# Intrinsic carrier density from the potential step across a junction

We calculated how much the electrostatic potential can change between neighbouring mesh nodes at the edge of an arsenic-doped layer in silicon at 1000 °C. The change, $|\delta|$, is measured in units of $kT/q$. Three model curves share the same doping profile and differ only in the intrinsic carrier density $n_i$, which is withheld for the yellow one. Its value can be recovered from the level at which the curve flattens.

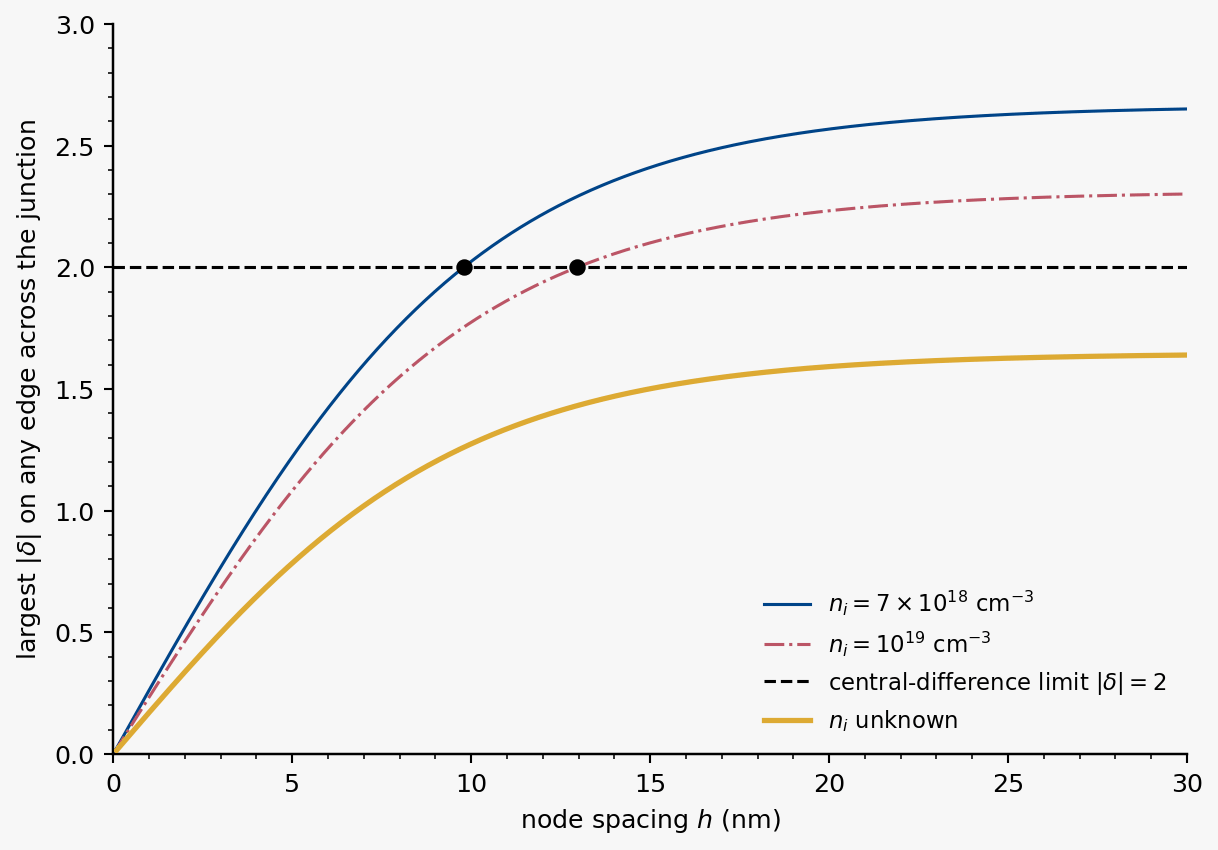

**Figure 1.** Largest potential difference $|\delta|$ on any mesh edge across the junction, against node spacing $h$. The arsenic density falls from $N_0=10^{20}\ \mathrm{cm^{-3}}$ to zero along a tanh profile with a width parameter of 5 nm. The potential follows from local charge neutrality with nondegenerate carriers. Above the dashed line, a central-difference flux can produce negative concentrations of a singly charged dopant; black dots mark where curves reach this limit.

All three curves level off because an edge much longer than the junction spans the entire potential step, and lengthening it further adds nothing. On the doped side, neutrality requires $2n_i\sinh\varphi=N_0$, where $\varphi$ is the potential in units of $kT/q$; on the undoped side $\varphi=0$. The plateau height $\delta_\infty$ therefore gives

$$n_i=\frac{N_0}{2\sinh\delta_\infty}.$$

The red dash-dotted curve tests this relation. It ends near 2.30 at the right edge, which gives $n_i=5\times10^{19}/4.94\approx1.0\times10^{19}\ \mathrm{cm^{-3}}$, as labelled. For the yellow curve, the absence of a black dot already sets a bound: a plateau below 2 requires $n_i>5\times10^{19}/\sinh 2\approx1.4\times10^{19}\ \mathrm{cm^{-3}}$. Inserting its height at the right edge turns the bound into a value, $n_i\approx2.0\times10^{19}\ \mathrm{cm^{-3}}$.

The plateau is a better gauge of $n_i$ than the initial slope. Within this model, a junction twice as wide would stretch every curve twofold along the $h$ axis and halve its initial slope, but would leave the final height unchanged. That height depends only on the ratio $N_0/n_i$, so the doping level must be known, while the junction width need not be. The recovered density also has a numerical consequence: the whole potential step is too small to violate the central-difference limit, however coarse the mesh. This secures nonnegative concentrations with implicit (backward Euler) time steps, but a coarse mesh can still give an inaccurate dopant flux.